Threshold laws for photodetachment and photoionisation, worked out to the p-wave threshold of H⁻

Let σ be the cross section for light to free an electron from an ion, atom or molecule. The six problems below derive the shape of σ near threshold for an outgoing electron under a short-range force, a Coulomb attraction and a point dipole, and then apply the result to H⁻ in a hydrogen plasma.

Conventions. Formulas are in atomic units: ħ = mₑ = e = 4πε₀ = 1, so the speed of light is c = 1/α, with α the fine-structure constant. Lengths are in bohr a₀ and energies in hartree E_h. The outgoing electron has kinetic energy E = k²/2. The binding energy is B and the photon energy is ω = B + E. The light is linearly polarised along z, the dipole approximation is used, and the heavy particle is held at rest. The radial function u(r) is r times the radial part of the wave function. The initial state is bound, so it decays exponentially at large r.

PROBLEM 1. Put the cross section in a form that exposes its energy dependence

Find the normalisation of a continuum state per unit energy, and express σ through it.

Solution

Step 1. Enclose a short-range scatterer in a sphere of large radius R. Far out, a normalised state is u = √(2/R) sin(kr + δ), with δ independent of r. The wall requires kR + δ = nπ, with n an integer.

Step 2. Since dE = k dk, the number of states per unit energy tends to dn/dE = R/(πk) for large R. Multiplying the squared amplitude 2/R by this density removes R:

u → √(2/(πk)) sin(kr + δ)   (energy-normalised state)

Step 3. A field F₀ cos ωt along z gives the absorption amplitude F₀z/2. Fermi's golden rule then gives the rate 2π(F₀/2)²|⟨E|z|i⟩|². The photon flux is the intensity cF₀²/(8π) divided by ω. The ratio of rate to flux is

σ = 4π²αω |⟨E|z|i⟩|²,

in units of a₀², summed over the final channels that share the energy E.

Consequence. At threshold ω tends to the constant B. The energy dependence of σ therefore comes from the size of the energy-normalised final state in the region where the initial state lives.

PROBLEM 2. Derive the threshold law for a short-range force

Outside a core radius r₀ let the final state obey

u″ = (λ/r² − k²)u,

with λ > −1/4. Free motion with angular momentum l has λ = l(l+1). Inside r₀ there is an additional potential that stays finite and does not depend on E. How does σ start?

Solution

Step 1. Set ν = √(λ + 1/4). Two outer solutions that stay finite as k → 0 are

F = k^(−ν) √r J_ν(kr),   G = k^ν √r Y_ν(kr).

J_ν and Y_ν are the Bessel functions of the first and second kind. At k = 0, F is proportional to r^(1/2+ν) and G to r^(1/2−ν). Their Wronskian is FG′ − F′G = 2/π, so they remain independent.

Step 2. Start a regular solution φ at the origin with a slope or leading coefficient that does not depend on k. Inside the core it has a finite limit as k → 0. Matching value and slope at r₀ gives φ = aF + bG outside, where a and b also have finite limits.

Step 3. At large r the functions √r J_ν(kr) and √r Y_ν(kr) both have amplitude √(2/(πk)) and are a quarter period apart. The energy-normalised state is therefore

u = φ / √(a²k^(−2ν) + b²k^(2ν)).

Step 4. If a does not vanish at threshold, u → k^ν φ/|a| at fixed r. For k < 1, F and G are bounded by fixed powers of r, and the initial state decays exponentially, so the limit may be taken inside the matrix element. If the matrix element with φ does not vanish either,

σ ∝ k^(2ν) ∝ E^ν.

For free motion outside the core, λ + 1/4 = (l + 1/2)². This gives Wigner's threshold law:

σ ∝ E^(l+1/2).

An s wave starts as E^(1/2), a p wave as E^(3/2). The core enters the constant in front, and the exponent comes from the region outside it.

PROBLEM 3. Replace the neutral core by a positive ion

Let the outgoing electron feel −Z/r at large r, with Z > 0. Show that σ starts at a finite value, and evaluate it for the neutral hydrogen atom.

Solution

Step 1. At large r the local wave number is p(r) = √(2E + 2Z/r). The semiclassical (WKB) wave has squared amplitude 2/(πp), which goes over into the 2/(πk) of Problem 1 as r → ∞.

Step 2. This form requires |d(1/p)/dr| to be small. Here

|d(1/p)/dr| = Z/(r²p³) ≤ 1/√(8Zr).

The bound does not depend on E, so one matching radius serves for all energies down to threshold. The centrifugal term falls as 1/r² and drops out against 2Z/r at large r.

Step 3. At E = 0 the squared amplitude at that radius is (2/π)√(r/(2Z)), which is finite. The inner part of u therefore has a finite limit as well, with no power of k in front. For a pure Coulomb field the limit is

u = √(2r) J_(2l+1)(√(8Zr)).

Thus σ tends to a constant, which is nonzero if the matrix element is nonzero.

Step 4. For the hydrogen atom take u_i = 2r exp(−r), a p wave in the final state, and Z = 1. The angular factor is |⟨Y₁₀|cos θ|Y₀₀⟩|² = 1/3. Expanding the Bessel function in powers of r and integrating term by term gives the radial integral 16 exp(−2). With ω = 1/2,

σ = (2⁹π²α/3) exp(−4) a₀² = 6.30 × 10⁻¹⁸ cm².

Consequence. Neutral H and H⁻ both send out a p wave. The first leaves a proton behind and its cross section starts with a step. The second leaves a neutral atom behind, and Problem 5 shows how it starts.

PROBLEM 4. Put a fixed point dipole in the final state

A neutral molecule held in a fixed direction carries a point dipole d. Measure θ from the direction of its positive end. The electron then has the potential energy −d cos θ/r² outside the core. Assume that the core does not mix the angular channels found below. Find the threshold exponent and the dipole at which it ceases to be real.

Solution

Step 1. The dipole potential falls as 1/r², like the centrifugal term. The two combine into one angular operator,

Λ = L² − 2d cos θ,

where L² is the squared angular momentum. Expanding the wave function in eigenfunctions of Λ gives the radial equation of Problem 2, with λ an eigenvalue of Λ. Hence

σ ∝ E^ν,   ν = √(λ + 1/4),   for λ > −1/4.

When several channels are reached, the one with the smallest ν dominates as E → 0.

Step 2. The lowest λ belongs to m = 0. In the functions Y_l0, L² is diagonal with entries l(l+1), and cos θ couples neighbours:

⟨l+1|cos θ|l⟩ = (l+1)/√((2l+1)(2l+3)).

Diagonalising Λ for three assumed dipoles gives the exponent of the lowest channel:

d = 0.2 a.u.:  ν = 0.473
d = 0.4 a.u.:  ν = 0.384
d = 0.6 a.u.:  ν = 0.167

At d = 0 the exponent is the s-wave value 1/2. In these examples a larger dipole gives a smaller exponent, and so a steeper onset.

Step 3. The exponent reaches zero when λ = −1/4, that is, when (L² + 1/4)v = 2d cos θ v has a solution v. Keeping l = 0 and l = 1 gives the condition (1/4)(9/4) = 4d²/3, so d = 3√3/8 = 0.6495 a.u. With twelve values of l the smallest such dipole is

d_c = 0.6393 a.u. = 1.625 D.

Step 4. For d > d_c write ν = iμ with μ real. Just outside the core the threshold solution is now

φ = √r cos(μ ln r + β),

with β fixed by the core. In the scaled variable x = kr this is k^(−1/2)√x cos(μ ln x + γ), where γ = β − μ ln k. Its amplitude at infinity is k^(−1/2)A(γ), with A positive, continuous and of period π. Energy normalisation gives u = √(2/π) φ/A(γ).

No power of k remains. Near threshold, the contribution of this channel stays between fixed positive bounds if its matrix element is nonzero. It may oscillate, and it repeats when E is multiplied by exp(2π/μ). For an assumed dipole of 1.0 a.u. that factor is 8.4 × 10⁴.

PROBLEM 5. Identify the threshold law of H⁻ and find its range in a model

The process is H⁻ + photon → H(1s) + electron. Determine the exponent. Then calculate σ for a model with one active electron, bound in a zero-range well with an assumed binding energy B = 0.75 eV.

Solution

Step 1, angular momentum. H⁻ starts in a ¹S state, and one photon raises the total orbital angular momentum to 1. The atom left in 1s carries none of it, so the electron leaves as a p wave, l = 1.

Step 2, long-range force. The atom is neutral, so there is no Coulomb term. Its 1s state has definite parity, so it has no permanent dipole. The leading tail is the polarisation energy, V = −C/r⁴.

To include this tail in Problem 2, let a and b depend on r:

a′ = −πVG(aF + bG),   b′ = πVF(aF + bG).

For ν = 3/2, |FG| is at most a constant times r, so the integral of V·FG converges uniformly in k. F² is at most a constant times the smaller of r⁴ and k^(−4), so b grows no faster than 1/k. G² is at most a constant times 1/r² + k², so the feedback of b on a also converges. In the normalisation, b²k³ then vanishes relative to a²k^(−3). If the limit of a and the matrix element are nonzero, the polarised atom gives

σ ∝ E^(3/2).

Step 3, model cross section. With κ = √(2B), the initial state is u_i = √(2κ) exp(−κr). The zero-range well acts on s waves, so the final p wave is free: u = √r J_(3/2)(kr). The radial matrix element is

∫₀^∞ u r u_i dr = 4√(κk/π) k/(κ² + k²)².

Insert its square, the angular factor 1/3 and ω = (κ² + k²)/2 into Problem 1. With x = E/B,

σ = σ₀ x^(3/2)/(1 + x)³,   σ₀ = 32πα a₀²/(3κ²) = 1.24 × 10⁻¹⁶ cm².

Step 4, check of the prefactor. The Thomas–Reiche–Kuhn sum rule for one electron in a local potential requires ∫σ dω = 2π²α. The zero-range well is the limit of a local well, and its p continuum contains all the dipole strength of this initial state. Since ∫₀^∞ x^(3/2)/(1 + x)³ dx = 3π/8, the formula gives 2π²α.

Step 5, range of the power law. Near threshold σ = σ₀x^(3/2). The full model result is smaller by the factor (1 + x)^(−3):

E = 10 meV:  σ = 1.84 × 10⁻¹⁹ cm²,  factor 0.961
E = 20 meV:  σ = 5.00 × 10⁻¹⁹ cm²,  factor 0.924
E = 100 meV:  σ = 4.15 × 10⁻¹⁸ cm²,  factor 0.687

The power law is too high by no more than 10% of its own value up to E = B[(1 − p)^(−1/3) − 1], where p is that fraction. In the model this is 26.8 meV. The maximum of σ lies at x = 1, hence at a photon energy of 2B.

The kinetic energy E of the outgoing electron is varied in the plot, with the binding energy held at B = 0.75 eV, and the model cross section is drawn together with its threshold law σ₀x^(3/2). The curves run together at low E and separate as E approaches B, where the model result turns over while the power law keeps rising. The vertical line at 26.8 meV marks where the model has fallen 10% below the power law.

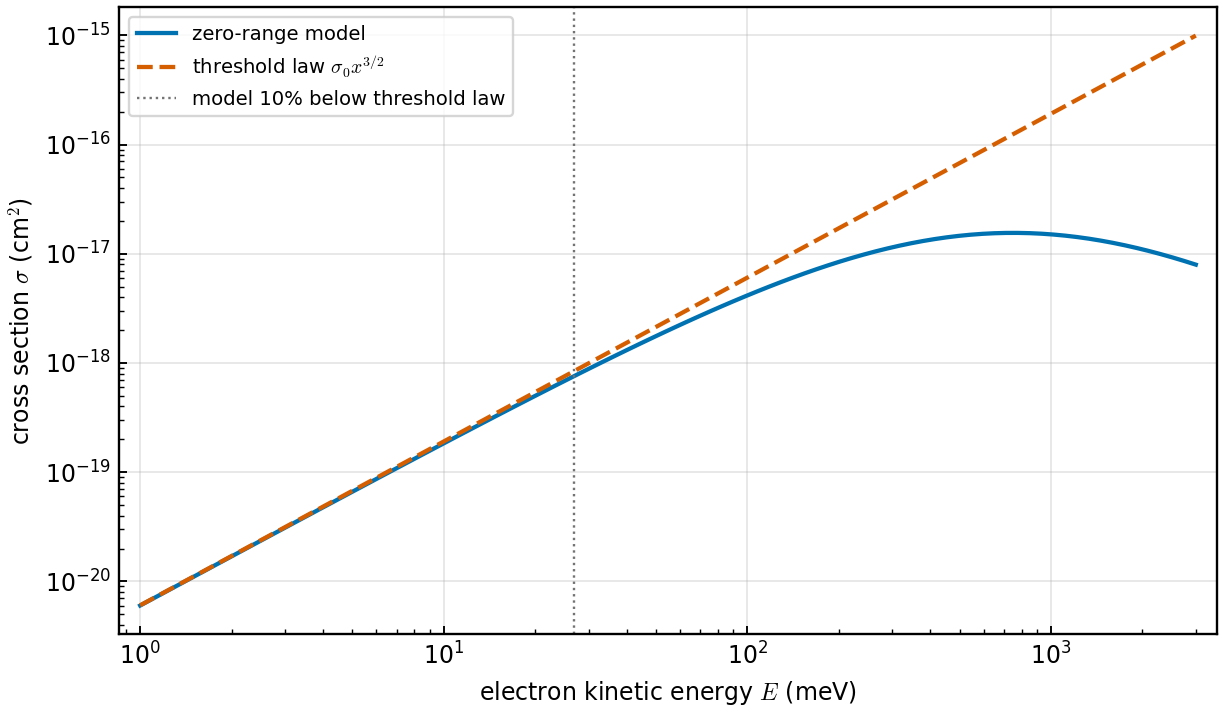

PROBLEM 6. Read the H⁻ threshold from two plasma signals

A tunable light source shines through a model hydrogen plasma. The signal is assumed proportional to σ, with equal photon fluence at each setting and a small detached fraction. The ions are treated as isolated, and σ is the model result of Problem 5. Signals are taken at photon energies 10 meV and 20 meV above the true threshold. Where does a straight-line extrapolation place the threshold?

Solution

Step 1. Wigner's law for a p wave says that σ^(2/3) is linear in photon energy and crosses zero at threshold. Plot S^(2/3), with S the signal, and draw a line through the two points.

Step 2. For the model, S^(2/3) is proportional to x/(1 + x)². The line through x₁ and x₂ crosses zero at

x* = −x₁x₂(2 + x₁ + x₂)/(1 − x₁x₂).

The apparent threshold is B(1 + x*) = 0.7495 eV, which is 0.54 meV below the assumed B.

Step 3. Repeat the reading with the s-wave exponent 1/2. The plotted quantity is then S², and the line crosses zero at 0.7584 eV. This lies 8.4 meV above the assumed B. The wrong partial wave therefore causes the larger error, although both readings use the same two signals.

Step 4. The signals also give the exponent when the threshold is known. Between the two points the mean slope of ln σ against ln E is 1.44, compared with 3/2 at threshold. The difference comes from the factor (1 + x)^(−3).

Result. With a neutral, nonpolar 1s atom left behind, H⁻ photodetachment starts as E^(3/2). To locate its threshold, plot the signal to the power 2/3 and keep E/B small. The correction factor (1 + x)^(−3) gives the range for the zero-range model.